Dear colleague,

When a superlattice interdiffuses during its own growth, each well is annealed for as long as the layers above it take to grow, so the lower wells are older than the upper ones. A satellite adds the amplitudes of all the wells, and its loss is therefore an average over their ages. I derive this average twice: first from the diffusion equation in a crystal with a moving surface, then by following single indium atoms from site to site. After that I set out what each route assumes and put numbers to a model InGaN/GaN stack with hot barriers.

\section*{The stack and the result}

Let $z$ be the height along the growth direction and $c(z,t)$ the fraction of cation sites that hold indium at time $t$, averaged over the plane. The crystal fills $z<L(t)$, with $L(0)=0$, and starts as a GaN buffer of unlimited depth in which $c=0$. On it you grow $N$ equal periods, each of thickness $P$ and duration $t_p$, and each in two stages. In the cold stage a well of thickness $w$ and indium fraction $c_0$ is laid down and covered by a GaN cap of thickness $h$, and nothing diffuses. In the hot stage, of duration $t_h$, a GaN barrier of thickness $\ell$ grows at the constant speed $v=\ell/t_h$, and the whole crystal has an interdiffusion coefficient $D_h$ that depends neither on composition nor on depth. Thus $P=w+h+\ell$. I take the changes of temperature to be instantaneous and let no incorporated indium leave the crystal. The hot stage after the last well and its cap lasts a time $t_0$, which may differ from $t_h$, and then the sample is quenched.

The coefficient $D(t)$ alternates between zero and $D_h$. I call its time integral the diffusion budget and write
\begin{equation}
\Theta(t)=\int_0^t D(t')\,dt',\qquad \theta=D_ht_h=\bar D t_p,\qquad \theta_0=D_ht_0 ,
\end{equation}
where $\bar D$ is the average of $D$ over a period. A constant $D$ is the case in which the cold stage takes no time, so that $t_h=t_p$ and $\theta=Dt_p$. Number the wells $j=1,\dots,N$ from the bottom. Well $j$ lives through $N-j$ full hot stages and the final one, and so receives the budget
\begin{equation}\label{age}
\Theta_j=\theta_0+(N-j)\theta .
\end{equation}
The budget $\Theta_1$ of the lowest well is that of the whole run.

I define the composition amplitude and its intensity by
\begin{equation}\label{amp}
A=\int_{-\infty}^{L}c(z,t)\,e^{-iqz}\,dz,\qquad I=|A|^2 .
\end{equation}
Up to a constant, $I$ is the X-ray intensity due to the composition profile under three premises: the wave is scattered once, the scattering density is linear in $c$, and the lattice planes keep their positions whatever the composition. The wavevector $q$ is measured along $z$ from a Bragg reflection of the host, whose own scattering is left out. The satellite of order $m=1,2,\dots$ lies at $q=2\pi m/P$, where $e^{-iqP}=1$. Without diffusion every well contributes there the same amplitude
\begin{equation}\label{form}
f=c_0\int_0^w e^{-iqz}\,dz=\frac{2c_0}{q}\,\sin\frac{qw}{2}\;e^{-iqw/2},
\end{equation}
and the stack has the amplitude $Nf$ and the intensity $I_0=N^2|f|^2$. I consider orders for which $f\neq0$.

The result to be derived for the quenched sample is
\begin{equation}\label{result}
R\equiv\frac{A}{Nf}=e^{-q^2\theta_0}F_N(b),\qquad \frac{I}{I_0}=R^2 ,
\end{equation}
with
\begin{equation}\label{FN}
F_N(b)=\frac{1-e^{-Nb}}{N\,(1-e^{-b})},\qquad b=q^2\theta=q^2\bar D t_p .
\end{equation}
It holds up to a correction from the free surface, which each route bounds. The factor $F_N$ is the whole loss if you quench before the last well has been heated, $t_0=0$. If the last well gets a full barrier like the others, $\theta_0=\theta$ and the amplitude carries the further factor $e^{-b}$.

\section*{First route: a balance law for the amplitude}

This route finds an equation of motion for $A$ without solving for the profile. Inside the crystal the composition obeys Fick's law,
\begin{equation}\label{fick}
\frac{\partial c}{\partial t}=D(t)\,\frac{\partial^2c}{\partial z^2},\qquad z<L(t),
\end{equation}
with $c$ and its gradient vanishing deep in the buffer. Let $J(t)$ be the rate at which the indium content $\int c\,dz$ is raised by incorporation. It equals $c_0\dot L$ while a well grows and zero at all other times. Differentiating the content, with its moving upper limit, and using Eq.~\eqref{fick} gives the boundary condition
\begin{equation}\label{bc}
\dot L\,c_s+D\,\frac{\partial c}{\partial z}\bigg|_{L}=J ,
\end{equation}
where $c_s=c(L,t)$ is the composition at the surface.

Now differentiate Eq.~\eqref{amp} in the same way:
\begin{equation}
\frac{dA}{dt}=\dot L\,c_s\,e^{-iqL}+D\int_{-\infty}^{L}\frac{\partial^2c}{\partial z^2}\,e^{-iqz}\,dz .
\end{equation}
Two integrations by parts turn the integral into
\begin{equation}
\int_{-\infty}^{L}\frac{\partial^2c}{\partial z^2}\,e^{-iqz}\,dz
=\left(\frac{\partial c}{\partial z}\bigg|_{L}+iq\,c_s\right)e^{-iqL}-q^2A .
\end{equation}
The surface gradient and the term in $\dot L$ combine into $J$ by Eq.~\eqref{bc}, which leaves
\begin{equation}\label{balance}
\frac{dA}{dt}=-q^2D\,A+J\,e^{-iqL}+iqD\,c_s\,e^{-iqL}.
\end{equation}
The first term on the right is the decay of the amplitude by diffusion, the second is its supply by growth, and the third comes from indium at the surface. Because the equation is linear in $A$, I can write $A=B+S$, where both parts start from zero and decay at the rate $q^2D$, while $B$ is driven by the second term and $S$ by the third.

Follow $B$ through one period. While well $j$ grows, $D=0$ and $J\,dt=c_0\,dL$, so $B$ increases by
\begin{equation}
c_0\int_{(j-1)P}^{(j-1)P+w}e^{-iqL}\,dL=f ,
\end{equation}
the same for every $j$ because $e^{-iqP}=1$. While the cap grows, $D$ and $J$ both vanish and $B$ stays as it is. During the hot stage $J=0$, and $B$ is multiplied by $\exp(-q^2D_ht_h)=e^{-b}$. If $B_n$ is the value just after well $n$ is finished, these three steps give
\begin{equation}\label{map}
B_{n+1}=e^{-b}B_n+f,\qquad B_1=f .
\end{equation}
For $b>0$ this map has the fixed point $B_\infty=f/(1-e^{-b})$, at which one new well replaces what one hot stage removes. Subtracting the fixed point from Eq.~\eqref{map} shows that $B_n-B_\infty$ shrinks by $e^{-b}$ in each period. Its first value is $f-B_\infty=-e^{-b}B_\infty$, and hence
\begin{equation}
B_N=B_\infty\left(1-e^{-Nb}\right)=Nf\,F_N(b).
\end{equation}
The final hot stage multiplies this by $e^{-q^2\theta_0}$. Division by $Nf$ gives the amplitude factor of Eq.~\eqref{result}, and since that factor is real, its square is the intensity factor.

It remains to bound $S$. With the integrating factor $e^{q^2\Theta(t)}$, its value at the end of the run is
\begin{equation}
S=iq\int D\,c_s\,e^{-iqL}\,e^{-q^2[\Theta_1-\Theta(t)]}\,dt ,
\end{equation}
where the integral covers the whole run. Let $c_{\max}$ be the largest surface composition during the hot stages. Taking moduli and using $D\,dt=d\Theta$,
\begin{equation}\label{Sbound}
|S|\le q\,c_{\max}\int_0^{\Theta_1}e^{-q^2(\Theta_1-\Theta)}\,d\Theta
=\frac{c_{\max}}{q}\left(1-e^{-q^2\Theta_1}\right)\le\frac{c_{\max}}{q}.
\end{equation}

To find $c_{\max}$ I use the comparison principle for the diffusion equation, which applies with the boundary condition \eqref{bc} because $\dot L\ge0$. Comparison with the constants $0$ and $c_0$ shows that $c$ stays between them throughout the run. Now take any hot stage, let $\tau$ be the time since it began, and let $z_w$ be the height of the top of the latest well. The function
\begin{equation}
u(z,\tau)=c_0\exp\left[-\frac{v}{D_h}\,(z-z_w-v\tau)\right]
\end{equation}
solves Eq.~\eqref{fick} and satisfies $vu+D_h\,\partial u/\partial z=0$, which is Eq.~\eqref{bc} with $J=0$. At $\tau=0$ it is at least $c_0$ below $z_w$, and it is positive in the fresh cap, where $c=0$. It therefore starts above $c$ and stays above it. At the surface, $z=z_w+h+v\tau$, it has the constant value $c_0e^{-vh/D_h}$, and this bounds $c_{\max}$. With Eqs.~\eqref{form} and \eqref{Sbound}, the surface changes $R$ by at most
\begin{equation}\label{err1}
|\Delta R|=\frac{|S|}{N|f|}\le\frac{e^{-vh/D_h}}{2N\,|\sin(qw/2)|}.
\end{equation}
The exponent $vh/D_h=h\ell/\theta$ compares the thickness of the cap with the length $D_h/v$ over which indium can run ahead against the growth.

\section*{Second route: counting the hops of single atoms}

This route uses no differential equation for the composition. Put the cation planes at $z=(k+\tfrac12)d$, with $k$ an integer, let $w$, $h$ and $\ell$ be whole multiples of the spacing $d$, and take $qd<\pi$. Divide the crystal into $M$ vertical columns of sites, statistically alike and independent of one another. When a well is laid down, each of its sites receives an indium atom with probability $c_0$. Each pair of neighbouring sites in a column exchanges its occupants at random instants, as an independent Poisson process whose rate $\gamma(t)$ is zero in the cold stages and does not depend on what the two occupants are. Every site thus keeps one atom. For the moment let the columns continue upwards without end; I restore the surface below.

Mark one indium atom. It is exchanged with its upper neighbour at the rate $\gamma$ and with its lower neighbour at the same rate. The number $K$ of its hops between deposition and quench therefore has the Poisson distribution
\begin{equation}
p_K=e^{-\mu}\,\frac{\mu^K}{K!},\qquad \mu=2\int\gamma\,dt ,
\end{equation}
and each hop goes up or down with equal probability, independently of the others. Let $X$ be its net displacement, counted in planes, and let angular brackets denote the average over all random choices. The cross terms between different hops average to zero, so $\langle X^2\rangle=\langle K\rangle=\mu$. In this route I define the diffusion coefficient by the mean square displacement, $d^2\langle X^2\rangle=2\int D\,dt$. That makes $D=\gamma d^2$, and for an atom born in well $j$ it gives $\mu=2\Theta_j/d^2$.

Each hop multiplies the phase factor $e^{-iqz}$ of the atom by $e^{iqd}$ or by $e^{-iqd}$, on average by $\cos qd$. Since the hops are independent, $K$ of them multiply it on average by $\cos^Kqd$. The sum over $K$ is an exponential series:
\begin{equation}\label{char}
\left\langle e^{-iqdX}\right\rangle=\sum_{K=0}^{\infty}e^{-\mu}\,\frac{(\mu\cos qd)^K}{K!}
=e^{-\mu(1-\cos qd)}=e^{-Q^2\Theta_j},
\end{equation}
where
\begin{equation}\label{Q}
Q^2=\frac{2(1-\cos qd)}{d^2}=\frac{4}{d^2}\,\sin^2\frac{qd}{2}.
\end{equation}

For discrete atoms the amplitude \eqref{amp} becomes a sum over all the indium atoms,
\begin{equation}
A=\frac{d}{M}\sum_{\rm atoms}e^{-iqz}.
\end{equation}
The mean of a sum is the sum of the means, so correlations between atoms in the same column do not enter $\langle A\rangle$. Moreover, the displacement of an atom is independent of the way the sites were filled. The mean contribution of well $j$ is then its amplitude at birth times the factor \eqref{char}. At a satellite the amplitude at birth is the same for all wells and is a finite geometric series,
\begin{equation}
f_d=c_0d\sum_{k=0}^{w/d-1}e^{-iq(k+1/2)d}
=c_0d\,\frac{\sin(qw/2)}{\sin(qd/2)}\;e^{-iqw/2}.
\end{equation}
Label the wells by their age $a=N-j$, counted in periods, and insert the budgets \eqref{age}:
\begin{equation}\label{agesum}
\langle A\rangle=f_d\,e^{-Q^2\theta_0}\sum_{a=0}^{N-1}e^{-aQ^2\theta}.
\end{equation}
Multiplying the sum by $1-e^{-Q^2\theta}$ cancels its terms in pairs and leaves $1-e^{-NQ^2\theta}$. Relative to the same lattice without hops, the amplitude is thus reduced by
\begin{equation}\label{lattice}
R_d\equiv\frac{\langle A\rangle}{Nf_d}=e^{-Q^2\theta_0}\,F_N(Q^2\theta).
\end{equation}
As $d\to0$ at fixed $D$, $Q$ tends to $q$ and $f_d$ to $f$, and Eq.~\eqref{lattice} becomes the amplitude factor of Eq.~\eqref{result}.

The intensity needs a further step here, because $A$ is a random quantity:
\begin{equation}
\left\langle|A|^2\right\rangle=|\langle A\rangle|^2+\left\langle|A-\langle A\rangle|^2\right\rangle .
\end{equation}
A column holds at most $Nw/d$ indium atoms, each of weight $d$, so the modulus of its amplitude is at most $Nw$. Since $A$ is the average of $M$ independent column amplitudes, its variance is at most $(Nw)^2/M$. This vanishes as $M\to\infty$, and in that limit the intensity factor is $R_d^2$.

Now restore the surface, adding one plane in every interval $d/v$ of a hot stage. An atom moves as it would in an endless column until it first attempts to hop out of the crystal. Let $\tau$ now be the hot time accumulated since its birth. The surface has by then risen above its well by the cap and by at least the completed planes of hot growth, so such an attempt requires $X\ge(h+v\tau)/d$. The sum \eqref{char}, with $\cosh\lambda$ in place of $\cos qd$, gives
\begin{equation}
\left\langle e^{\lambda X}\right\rangle=\exp\left[\frac{2D_h\tau}{d^2}\,(\cosh\lambda-1)\right].
\end{equation}
Choose for $\lambda$ the positive root of
\begin{equation}\label{lam}
\cosh\lambda-1=\frac{vd}{2D_h}\,\lambda ,
\end{equation}
which is unique because $(\cosh\lambda-1)/\lambda$ rises steadily from zero to infinity. Then $Y=\exp[\lambda(X-v\tau/d)]$ has mean one at all times and, the increments of $X$ being independent, is a positive martingale. By Doob's maximal inequality, the probability that $Y$ ever reaches $e^{\lambda h/d}$ is at most $e^{-\lambda h/d}$. This bounds the probability that the atom meets the surface.

An atom that does meet it changes its phase factor by at most $2$ in modulus, and the mean total weight of all the atoms is $Nc_0w$. Using $|f_d|\ge|f|$, which follows from $\sin(qd/2)\le qd/2$, I obtain
\begin{equation}\label{err2}
|\Delta R_d|\le\frac{2c_0w}{|f_d|}\,e^{-\lambda h/d}\le\frac{qw}{|\sin(qw/2)|}\,e^{-\lambda h/d}.
\end{equation}
As $d\to0$, Eq.~\eqref{lam} gives $\lambda/d\to v/D_h$, so the exponent becomes that of Eq.~\eqref{err1}.

\section*{What each route assumes}

Both routes assume the same growth history. The wells are alike at birth and equally spaced, which puts their amplitudes in phase at a satellite. Every period has the same budget, and a hot stage acts on the buried wells as it does on the newest one; this makes the budgets an arithmetic progression and their weights a geometric one. Nothing diffuses while a well and its cap are laid down, and no indium is lost afterwards. Both routes also share the three scattering premises stated with Eq.~\eqref{amp}, which turn a Fourier component of the composition into an X-ray intensity.

The first route assumes a smooth profile obeying Fick's law, and it needs no mechanism for the motion of the atoms. The independence of $D$ from composition and depth is used where the transform of the diffusion term is replaced by $-q^2DA$, the step that closes Eq.~\eqref{balance}. The shape of the well enters the map \eqref{map} through $f$, which cancels, so any profile repeated from period to period gives the same factor. Likewise the map sees the temperature history through $\theta$ alone; the constancy of $D_h$ and $v$ within a hot stage is used for the surface bound. That the intensity factor is the square of the amplitude factor is immediate in this route, because the profile is taken to have no fluctuations. Its range of validity is that the right side of Eq.~\eqref{err1} be small compared with $R$.

The second route assumes a mechanism: exchanges between neighbouring sites of a column, without memory and blind to the species exchanged. This blindness takes the place of a composition-independent $D$. The route needs no smooth profile, and it derives the squaring of the amplitude factor from the further premise of many independent columns. Its surface condition is that the right side of Eq.~\eqref{err2} be small compared with $R_d$. To arrive at Eq.~\eqref{result} it also needs a fine lattice, and this requirement can be made quantitative. The Taylor bounds on the cosine in Eq.~\eqref{Q} give $q^2(1-q^2d^2/12)\le Q^2\le q^2$. Applying them to each term of Eq.~\eqref{agesum}, and recalling that $\Theta_1$ is the largest budget, I find
\begin{equation}\label{agree}
1\le\frac{R_d}{R}\le\exp\left(\frac{q^4d^2\,\Theta_1}{12}\right).
\end{equation}
The two routes therefore agree when this exponent and both surface bounds are small.

\section*{Consequences and a model stack}

The factor $F_N(b)$ is the mean of the weights $e^{-ab}$ over the ages $a=0,\dots,N-1$. For $N\ge2$ it falls steadily from $1$ at $b=0$ towards $1/N$ at large $b$, where the top well alone is left. The ages have the mean $(N-1)/2$ and the variance $(N^2-1)/12$, so for small $Nb$
\begin{equation}
\ln F_N(b)=-\frac{N-1}{2}\,b+\frac{N^2-1}{24}\,b^2+\cdots .
\end{equation}
The first term describes a uniform anneal at the mean age. Suppose that you fit a stack with $t_0=t_h$ by such an anneal, writing $R=\exp[-q^2(N+1)\theta_{\rm app}/2]$. The apparent budget per period is then
\begin{equation}\label{app}
\frac{\theta_{\rm app}}{\theta}=-\frac{2\ln R}{(N+1)\,b}\le1 ,
\end{equation}
where the inequality holds because the mean of an exponential is at least the exponential of the mean.

For $Nb\gg1$ the amplitude stops growing with $N$, and the stack scatters like $N_{\rm eff}=1/(1-e^{-b})$ copies of its youngest well. If you grow two stacks with $N$ and $2N$ periods under the same conditions and with the same $t_0$, Eq.~\eqref{result} gives for their intensities
\begin{equation}\label{double}
\frac{I_{2N}}{I_N}=\left(1+e^{-Nb}\right)^2 .
\end{equation}
This ratio lets you determine $b$ without knowing $f$ or $\theta_0$.

The factor $R^2$ refers to the height of the satellite at $q=2\pi m/P$. To define a line shape around it, add an offset $\delta$ to the wavevector in the phases between wells, holding $f$ and the decay exponents at their central values. The shape is then proportional to $|\sum_a e^{-ab}e^{ia\delta P}|^2$. Integration over $-\pi/P<\delta<\pi/P$ removes the cross terms and leaves $(2\pi/P)\sum_a e^{-2ab}$, so the area under this line is reduced by
\begin{equation}\label{area}
W=e^{-2q^2\theta_0}F_N(2b).
\end{equation}
A mean square is at least the square of the mean, so $W\ge R^2$. The integral breadth, which is area divided by height, grows by the factor $W/R^2$.

Take now a model stack with $N=20$, wells of $w=2.5$~nm, cold caps of $h=1$~nm and hot barriers of $\ell=9$~nm, each grown in $t_h=500$~s, the last one included, so that $t_0=t_h$. I assume $D_h=0.0002$~nm$^2$/s and a plane spacing $d=0.25$~nm. These two are parameters of the model, and the numbers that follow are the model's. The period is $P=12.5$~nm and the budget per period is $\theta=0.10$~nm$^2$; the fraction $c_0$ cancels. Equations \eqref{result}, \eqref{FN}, \eqref{lattice}, \eqref{app} and \eqref{area} give:

\begin{center}
\begin{tabular}{cccccccc}
\hline
$m$ & $b$ & $F_N(b)$ & $R$ & $R^2$ & $R_d^2$ & $W$ & $\theta_{\rm app}/\theta$ \\
\hline
1 & 0.0253 & 0.795 & 0.775 & 0.6009 & 0.6012 & 0.6135 & 0.96 \\
2 & 0.1011 & 0.451 & 0.408 & 0.1664 & 0.1677 & 0.2193 & 0.85 \\
3 & 0.2274 & 0.243 & 0.194 & 0.0375 & 0.0385 & 0.0868 & 0.69 \\
4 & 0.4043 & 0.150 & 0.100 & 0.0101 & 0.0106 & 0.0402 & 0.54 \\
\hline
\end{tabular}
\end{center}

The surface exponents are $vh/D_h=90$ in the first route and $\lambda h/d=18.7$ in the second. For all four orders, the bounds \eqref{err1} and \eqref{err2} lie below one millionth. The intensity factor $R_d^2$ of the lattice exceeds the continuum factor $R^2$ by 0.064 percent in first order and by 5.2 percent in fourth order.

The fourth satellite has $N_{\rm eff}=3.0$, far fewer than the wells grown, and its integral breadth is 4.0 times that of the undiffused stack. By Eq.~\eqref{double}, doubling the number of periods raises the first satellite by a factor of 2.57 and the second by 1.28, against a factor of 4 without diffusion. Finally, the last column shows that a fit by a uniform anneal would hand you a diffusion coefficient that falls with the order, from 0.96 of the true value at $m=1$ to 0.54 of it at $m=4$, although one and the same coefficient acts on all orders in the model.

The amplitude factor $F_N(b)$ is plotted against $b$ for $N=20$, with the four satellites of the model marked from left to right. It follows the uniform anneal at the mean age, $e^{-(N-1)b/2}$, while $Nb$ is small, and goes over to the saturated value $N_{\rm eff}/N$ for $Nb\gg1$. The first satellite still lies close to the uniform anneal, whereas the third and fourth lie on the saturated branch, where the young wells keep the amplitude well above what that anneal would leave.

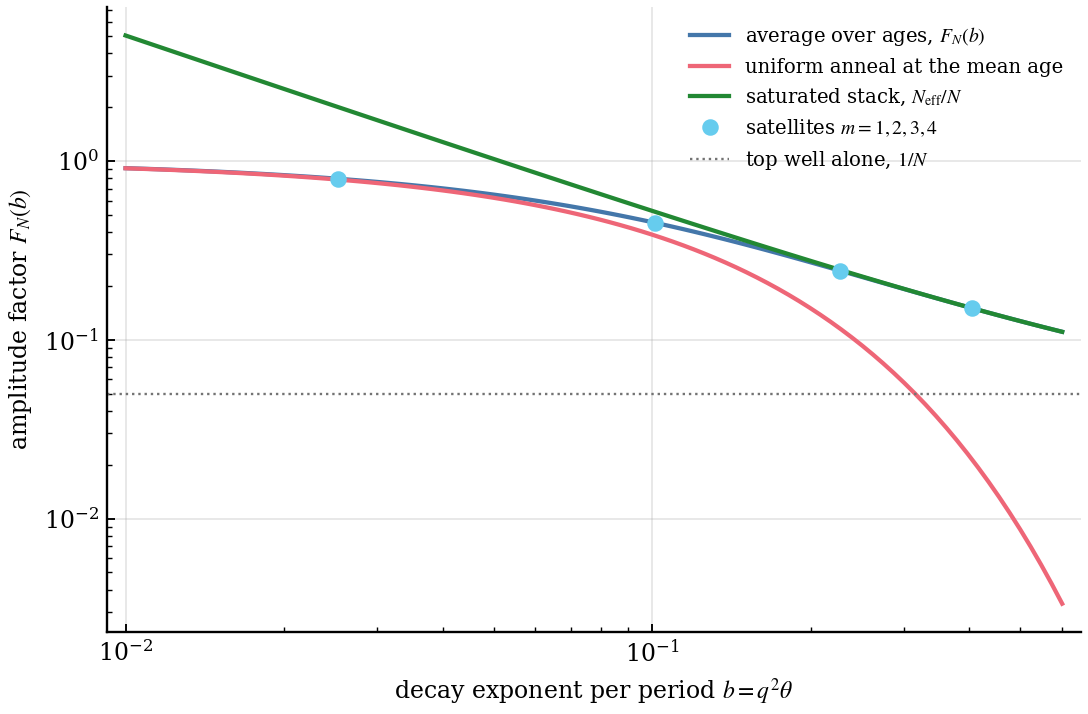

